Dear colleague,

For the oxygen adlayer on the W(110) surface of your tungsten contact I use a model lattice gas, and every result below belongs to that model. The question is what remains of the site-by-site kinetics when hopping is much faster than reaction. The answer has two parts: reaction rates become averages over local equilibrium, and transport follows a flux law of Onsager form. I derive both parts twice, first from a slowly varying equilibrium state and then from fluctuations in a uniform one.

\section*{Model, conventions and result}

The adsorption sites form a square lattice of spacing $a$. Site $i$ has occupation $n_i=0$ or $1$, with mean coverage $\theta$. Each occupied nearest-neighbour pair costs an energy $w>0$. The temperature $T$ is uniform, $\mu$ is the chemical potential of the adatoms including its configurational part, and $z=e^{\mu/k_BT}$.

An adatom on $i$ hops to an empty neighbour $j$ with rate
\begin{equation}
r_{ij}=h\,n_i(1-n_j)\,e^{w m_i/k_BT},
\label{rule}
\end{equation}
where $m_i$ counts the occupied neighbours of $i$. Thus $h$ is the rate into each single direction for an isolated adatom. The interaction energy tied to the moving adatom is $wm_i$ before the hop and $wm_j$ after it, with $m_j$ counted without the adatom itself. The Boltzmann factor cancels the exponential in (\ref{rule}) in both directions, so the rule obeys detailed balance.

The model reaction removes an adjacent pair with rate $k$. The limit is $h/k\to\infty$ at fixed $w/k_BT$, on the disordered side of the order--disorder boundary, where correlations have a finite range.

I write $J$ for the coverage flux, a length per time; the number of adatoms crossing unit length per unit time is $J/a^2$. Let $K(\theta)=\langle r_{ij}\rangle$ be the equilibrium hop rate along one directed bond, and let $P_{11}(\theta)$ be the equilibrium probability that two neighbouring sites are both occupied. The result to be derived is
\begin{equation}
\frac{\partial\theta}{\partial t}=-\nabla\cdot J-4kP_{11}(\theta),
\qquad
J=-a^2K\,\nabla\frac{\mu}{k_BT}=-D\nabla\theta ,
\label{result}
\end{equation}
\begin{equation}
D=D_J\,\Gamma,\qquad D_J=\frac{a^2K}{\theta},\qquad
\Gamma=\frac{\partial(\mu/k_BT)}{\partial\ln\theta}.
\label{darken}
\end{equation}
Here $D_J$ is the jump coefficient and $\Gamma$ the thermodynamic factor. For $w=0$ they combine to $D=ha^2$ at every coverage.

For a coadsorbate B I take site exclusion as the sole interaction. The site approximation, which replaces joint occupation probabilities of two sites by products, then gives
\begin{equation}
J_A=-ha^2\left[(1-\theta_B)\nabla\theta_A+\theta_A\nabla\theta_B\right].
\label{mix}
\end{equation}

\section*{First derivation: a slowly varying equilibrium state}

\textbf{Reaction.} Divide the surface into cells of $M\times M$ sites and consider hopping within one cell. The probability $P$ of its configurations obeys
\begin{equation}
\frac{\mathrm{d}P}{\mathrm{d}t}=(\mathcal W+\mathcal V)P ,
\end{equation}
where $\mathcal W$, proportional to $h$, describes hops and $\mathcal V$, proportional to $k$, describes reactions. To leading order in $k/h$ the distribution must satisfy $\mathcal WP_0=0$. Hopping conserves the adatom number $N$ and, by premise, connects all configurations of equal $N$. Detailed balance then makes the Gibbs distribution $G_N$ the stationary state at each $N$, so
\begin{equation}
P_0=\sum_N p_N(t)\,G_N .
\end{equation}
Sum the master equation over all configurations with a given $N$. The hop term drops out, because hops do not change $N$. What remains is an equation for $p_N$ in which each reaction rate is averaged over $G_N$. In a large cell with correlations of finite range, this average depends on the local coverage $\theta=N/M^2$. Each site belongs to four bonds, so pair removal changes its coverage at the rate $-4kP_{11}(\theta)$.

The cell must relax before it reacts. Its total reaction rate is at most $2kM^2$, since it has two bonds per site. If its slowest hopping relaxation rate $g$ is of order $h/M^2$, the condition $2kM^2\ll g$ requires $M^4\ll h/k$. Diffusion and reaction compete over lengths of order $a(h/k)^{1/2}$. A cell can therefore contain many sites and still be small on that scale.

A ring of four sites with two adatoms shows the averaging explicitly. Let $u=e^{-w/k_BT}$. The adatoms are either adjacent or opposite. Adjacent adatoms separate with total rate $2h/u$ and react with rate $k$, while opposite adatoms become adjacent with total rate $4h$. The decay rates $s$ of the unreacted state solve
\begin{equation}
s^2-\left(k+\frac{2h}{u}+4h\right)s+4hk=0 .
\end{equation}
For $h/k\to\infty$ the slow root is
\begin{equation}
s=k\,\frac{2u}{1+2u}.
\end{equation}
There are four adjacent configurations of weight $u$ and two opposite ones of weight 1. The factor multiplying $k$ is therefore the equilibrium probability of being adjacent.

\textbf{Transport.} Now let the coverage vary slowly from cell to cell. The corresponding local equilibrium distribution is
\begin{equation}
P_\lambda\propto\exp\left(-\frac{E}{k_BT}+\sum_i\lambda_i n_i\right),
\end{equation}
where $E$ is the interaction energy and $\lambda_i$ is the local value of $\mu/k_BT$. I take this form to hold through first order in the gradient when hop rates are averaged.

Compare a configuration before a hop from $i$ to $j$ with the one after it. Detailed balance removes the interaction energy from the comparison, and the fields $\lambda$ leave the factor $e^{\lambda_j-\lambda_i}$. The backward rate is therefore the forward rate times this factor, for each configuration and hence for the average:
\begin{equation}
I_{ij}=\langle r_{ij}\rangle-\langle r_{ji}\rangle
=\langle r_{ij}\rangle\left(1-e^{\lambda_j-\lambda_i}\right).
\end{equation}
For neighbours along $x$, $\lambda_j-\lambda_i=a\,\partial_x\lambda$ to first order. The coverage flux is $J_x=aI_{ij}$, because $I_{ij}$ adatoms per time cross a bond face of length $a$ and each site has area $a^2$. The same holds along $y$, so
\begin{equation}
J=-a^2K\,\nabla\frac{\mu}{k_BT}.
\end{equation}
This is the Onsager form with coefficient $a^2K$. At uniform temperature $\nabla(\mu/k_BT)=\Gamma\,\nabla\theta/\theta$, which gives (\ref{darken}).

Without interactions the sites are independent. Then $K=h\theta(1-\theta)$ and $\mu/k_BT=\ln[\theta/(1-\theta)]$, apart from a constant set by the site energy. It follows that $D_J=ha^2(1-\theta)$ and $\Gamma=1/(1-\theta)$. Blocking lowers the jump coefficient by the same factor by which the thermodynamic factor rises, and $D=ha^2$.

\textbf{Coadsorbate.} A site is now occupied by A, occupied by B or empty, with $\theta_E=1-\theta_A-\theta_B$. The local equilibrium state is a product over sites. The net hop rate of A from $i$ to $j$ is
\begin{equation}
I_A=h\left[\theta_A(i)\theta_E(j)-\theta_A(j)\theta_E(i)\right].
\end{equation}
Insert $\theta_E$ and cancel the products $\theta_A(i)\theta_A(j)$:
\begin{equation}
I_A=h\left[\theta_A(i)-\theta_A(j)-\theta_A(i)\theta_B(j)+\theta_A(j)\theta_B(i)\right].
\end{equation}
Expand the values on $j$ about those on $i$ to first order in $a$. The products without gradients cancel, and multiplication by $a$ gives (\ref{mix}). With $\mu_A/k_BT=\ln(\theta_A/\theta_E)$ plus a constant, the same flux reads
\begin{equation}
J_A=-ha^2\theta_A\theta_E\,\nabla\frac{\mu_A}{k_BT}.
\end{equation}

\section*{Second derivation: fluctuations in a uniform state}

This route imposes no gradient and averages no current. It follows a single trajectory for the reactions and the spontaneous decay of density waves for transport.

\textbf{Reaction.} Let $R(t)$ be the total reaction rate of a cell, evaluated along a trajectory of hops at fixed $N$. In equilibrium its correlation function is at most $\mathrm{Var}(R)\,e^{-gt}$, since hopping obeys detailed balance and $g$ is the slowest relaxation rate. For the time average $\bar R$ over an interval $\tau$, integration of this bound gives
\begin{equation}
\left\langle(\bar R-\langle R\rangle_N)^2\right\rangle\le\frac{2\,\mathrm{Var}(R)}{g\tau}.
\end{equation}
Choose $\tau$ long compared with the time in which hopping forgets the previous reaction, and short compared with the mean time to the next one. Such an interval exists in the fast-hopping limit. The expected number of reactions within it is then $\tau\langle R\rangle_N$, so the rate that acts on the coverage is the equilibrium average. For pair removal this again gives $-4kP_{11}(\theta)$ per site.

\textbf{Transport.} Switch the reaction off and take $N_s$ sites in uniform equilibrium with periodic boundaries. For a wavevector $q$ along $x$ define the density wave
\begin{equation}
n_q=\sum_i(n_i-\theta)\,e^{-iqx_i},
\end{equation}
where the $i$ in the exponent is the imaginary unit. At long wavelength its mean square is fixed by the fluctuation theorem of the grand canonical ensemble:
\begin{equation}
\langle|n_q|^2\rangle=N_s\chi,\qquad
\chi=\frac{\partial\theta}{\partial(\mu/k_BT)}=\frac{\theta}{\Gamma}.
\label{chi}
\end{equation}

Next count hops. One hop along $\pm x$ changes $n_q$ by an amount of squared modulus $2(1-\cos qa)$, which tends to $q^2a^2$ at small $q$. Hops along $y$ leave $n_q$ unchanged. The lattice has $N_s$ bonds along $x$, each crossed with rate $K$ in either direction. In a short time $t$ the mean-square change is therefore
\begin{equation}
\langle|n_q(t)-n_q(0)|^2\rangle=2KN_s\,q^2a^2\,t .
\label{count}
\end{equation}

Onsager's regression hypothesis states that a spontaneous fluctuation decays on average by the macroscopic law. For diffusion that law is $e^{-Dq^2t}$, and hence
\begin{equation}
\langle|n_q(t)-n_q(0)|^2\rangle=2N_s\chi\left(1-e^{-Dq^2t}\right).
\end{equation}
I take this exponential to hold from the first hops onward. Its short-time form is $2N_s\chi Dq^2t$, and comparison with (\ref{count}) gives
\begin{equation}
D=\frac{a^2K}{\chi}=\frac{a^2K}{\theta}\,\Gamma .
\end{equation}
This is (\ref{darken}). For a gradient along $x$, with no flux in the uniform state, the continuity equation turns the decay law into $J=-D\nabla\theta$. Since $\nabla\theta=\chi\nabla(\mu/k_BT)$, the Onsager form in (\ref{result}) follows.

Without interactions $\chi$ is the variance of one site, $\theta(1-\theta)$, and $K=h\theta(1-\theta)$. Their ratio gives $D=ha^2$.

\textbf{Coadsorbate.} Use the pair of waves $(A_q,B_q)$ and a matrix $\mathbf D$ of diffusion coefficients. Independent sites that hold at most one particle have the covariance matrix
\begin{equation}
\mathbf C=\left(\begin{array}{cc}
\theta_A(1-\theta_A)&-\theta_A\theta_B\\
-\theta_A\theta_B&\theta_B(1-\theta_B)
\end{array}\right).
\end{equation}
Let B hop with rate $h_B$ into each empty neighbour. A hop of A changes $A_q$ alone, and a hop of B changes $B_q$ alone. The matrix of mean-square changes is thus diagonal, with $K_A=h\theta_A\theta_E$ and $K_B=h_B\theta_B\theta_E$. Regression with detailed balance equates it to $2N_sq^2\mathbf D\mathbf C\,t$, so
\begin{equation}
\mathbf D=a^2\left(\begin{array}{cc}K_A&0\\0&K_B\end{array}\right)\mathbf C^{-1},
\end{equation}
\begin{equation}
\mathbf C^{-1}=\left(\begin{array}{cc}
1/\theta_A+1/\theta_E&1/\theta_E\\
1/\theta_E&1/\theta_B+1/\theta_E
\end{array}\right).
\end{equation}
The first row of $\mathbf D$ is $ha^2(1-\theta_B)$ and $ha^2\theta_A$, as in (\ref{mix}). The rate $h_B$ does not enter it.

\section*{A model close to the boundary}

To evaluate (\ref{darken}) I need $K$ and $\Gamma$. By (\ref{rule}), the exponential cancels the interaction energy of the adatom about to move. The weight that remains is $z$ times that of the same surroundings with both sites empty, so
\begin{equation}
K=h\,z\,P_{00},
\end{equation}
where $P_{00}$ is the probability of an empty neighbouring pair.

I now adopt the pair approximation: given the state of a site, its four neighbours are independent, as on a tree without loops. Let $p$ be the probability that a given site is occupied and a given neighbour empty. Then $P_{11}=\theta-p$ and $P_{00}=1-\theta-p$. Gibbs weights require $P_{11}P_{00}=u\,p^2$, with the solution
\begin{equation}
p=\frac{2\theta(1-\theta)}{1+\sqrt{1-4(1-u)\theta(1-\theta)}} .
\end{equation}
Filling a site whose four neighbours are empty multiplies the weight by $z$. This gives
\begin{equation}
z=\left(\frac{p}{P_{00}}\right)^4\left(\frac{1-\theta}{\theta}\right)^3 .
\end{equation}

An occupied site lowers the occupation probability of its neighbour, relative to an empty site, by
\begin{equation}
c=\frac{p}{1-\theta}-\frac{P_{11}}{\theta}=\frac{p}{\theta(1-\theta)}-1 .
\end{equation}
The covariance at $n$ steps is $\theta(1-\theta)(-c)^n$, and the tree has $4\cdot3^{n-1}$ sites at that distance. For $3c<1$ the sum over all sites gives
\begin{equation}
\chi=\theta(1-\theta)\,\frac{1-c}{1+3c},\qquad
\Gamma=\frac{1+3c}{(1-\theta)(1-c)} .
\end{equation}
The response to a field of alternating sign contains $(+c)^n$ instead and diverges at $3c=1$. That is the order--disorder boundary of this model. At half coverage it lies at $w=2k_BT\ln2$.

Take $T=600$ K, coverage 0.5 and an assumed repulsion $w=65$ meV. The boundary at this temperature and coverage is at 71.7 meV, and $3c=0.913$, so the layer is disordered. The pair probability is $P_{11}=0.174$, below the value 0.250 for independent sites, and pair removal slows in the same proportion. The thermodynamic factor is $\Gamma=5.50$, the jump coefficient is $D_J=4.30\,ha^2$, and their product is $D=23.6\,ha^2$. With this hop rule, repulsion raises $D$ above its non-interacting value.

How do the jump coefficient and the thermodynamic factor share the rise of $D$ as the layer fills? The figure shows both factors and their product against coverage in the pair approximation, at $T=600$ K and $w=65$ meV, with the non-interacting $D$ for comparison. Both factors grow at first; towards full coverage $D_J$ falls while $\Gamma$ keeps rising, and $D$ changes little there.

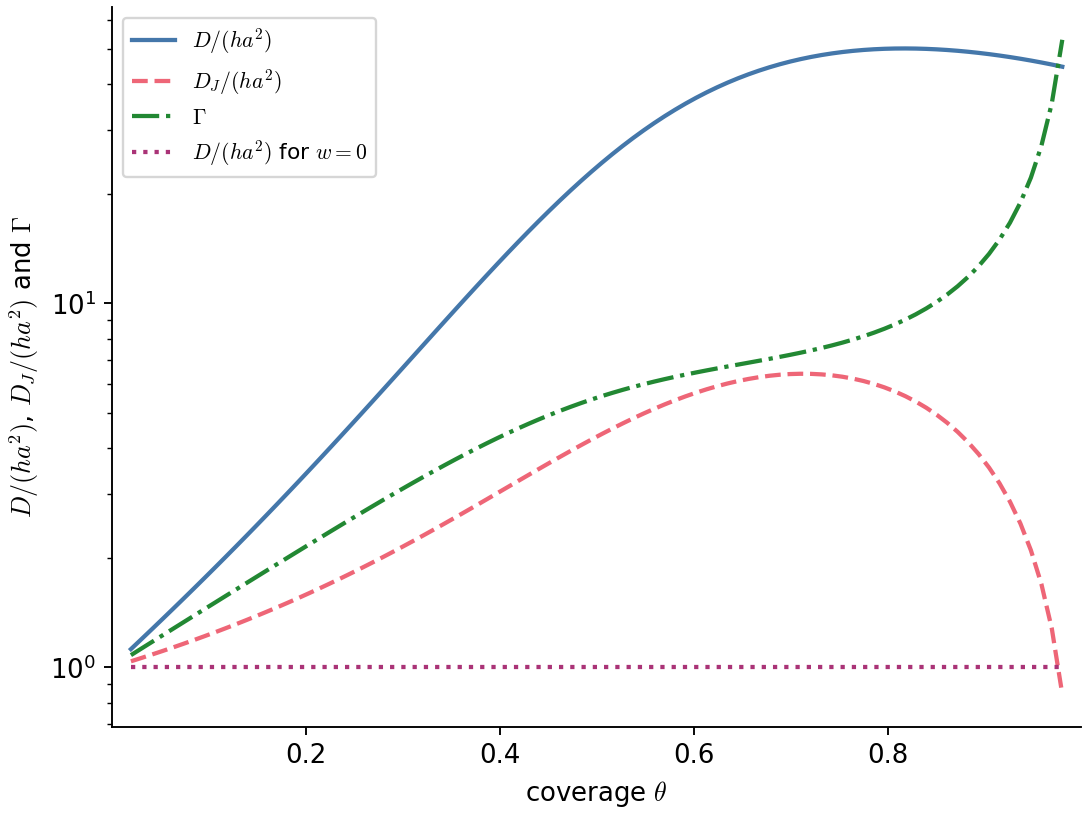

With an assumed spacing $a=0.3$ nm and an assumed isolated-adatom rate $h=1000$ s$^{-1}$, the diffusion coefficient is 2130 nm$^2$/s. A coverage gradient of 0.0001 nm$^{-1}$ then drives 2.36 adatoms per nm and second towards lower coverage.

For the coadsorbate formula take the non-interacting mixture with the same $h$, $\theta_A=0.3$ and $\theta_B=0.2$. Let A be uniform and let B have the gradient just used. Equation (\ref{mix}) gives a flux of A of 0.0300 per nm and second towards lower B coverage. Empty sites are more frequent there, and A moves although its own coverage is flat.

\section*{What each route assumes}

Both routes assume hops that obey detailed balance, a uniform temperature, correlations of finite range, and coverages as the sole slow variables. The last premise excludes long-lived domains of ordered adlayer. Both also need hopping to relax a cell before the cell reacts.

The first route assumes in addition that the local Gibbs form holds through first order in the gradient when hop rates are averaged. It permits large differences in coverage across the sample, provided that the change over one spacing and over the range of correlations is small.

The second route assumes small fluctuations about a uniform state and a decay that follows one exponential from the first hops onward. It yields $D$ at each coverage, and its use on a sloping profile requires that the local value of $D$ apply there.

For one species without interactions, neither extra premise is needed for the mean coverage. The net hop rate on a bond is
\begin{equation}
h\left[n_i(1-n_j)-n_j(1-n_i)\right]=h(n_i-n_j),
\end{equation}
which is linear in the occupations. Its average closes without knowledge of correlations, and a density wave decays with rate $2h(1-\cos qa)$, which tends to $ha^2q^2$ at small $q$.

With a coadsorbate, the products $A_iB_j$ and $A_jB_i$ remain in the net rate. Equation (\ref{mix}) therefore rests on the site approximation in the first route and on the single-exponential decay matrix in the second. With interactions, the value $D_J=a^2K/\theta$ rests on the corresponding extra premise of each route. If the long-time decay gives another Onsager coefficient $L$ in place of $a^2K$, then $D_J=L/\theta$, while the factor $\Gamma$ stays, because it comes from $\nabla\mu$ alone.

Yours sincerely,

Your colleague in theory